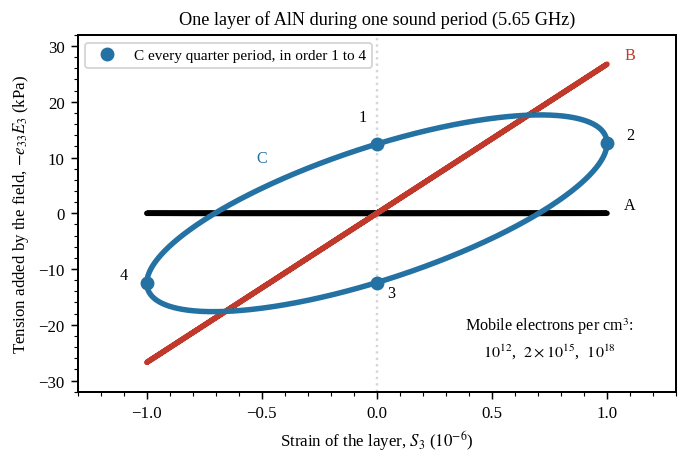

Follow one layer of aluminium nitride around the blue loop. Sound stretches and squeezes it, and strain in this crystal creates an electric field, which pulls back on the layer. The curves come from a linear model with typical constants and freely moving electrons.

Start at 1 and move right. The layer is stretching, and electrons flow to cancel the field. They need time. Watch the tension: it peaks before we reach 2, then falls while the layer is still being stretched.

Now stop at 3. The strain is zero, so strain is creating no polarization. Yet the curve isn't at zero. The field here belongs entirely to the displaced electrons, which haven't flowed back yet. Through 4, the same story runs with the signs reversed.

So the layer stretches along the upper branch and shortens along the lower one. Its neighbours put in more work than they get back. How much? Read the height at 1, multiply by the largest strain and by $\pi$: that's the ellipse's area, about 0.04 joules per cubic metre, turned into heat every period. The ordinary elastic tension, a straight line, adds no area.

Now look at A and B. One has far more electrons, the other far fewer. Which is which, and why does neither open into a visible loop?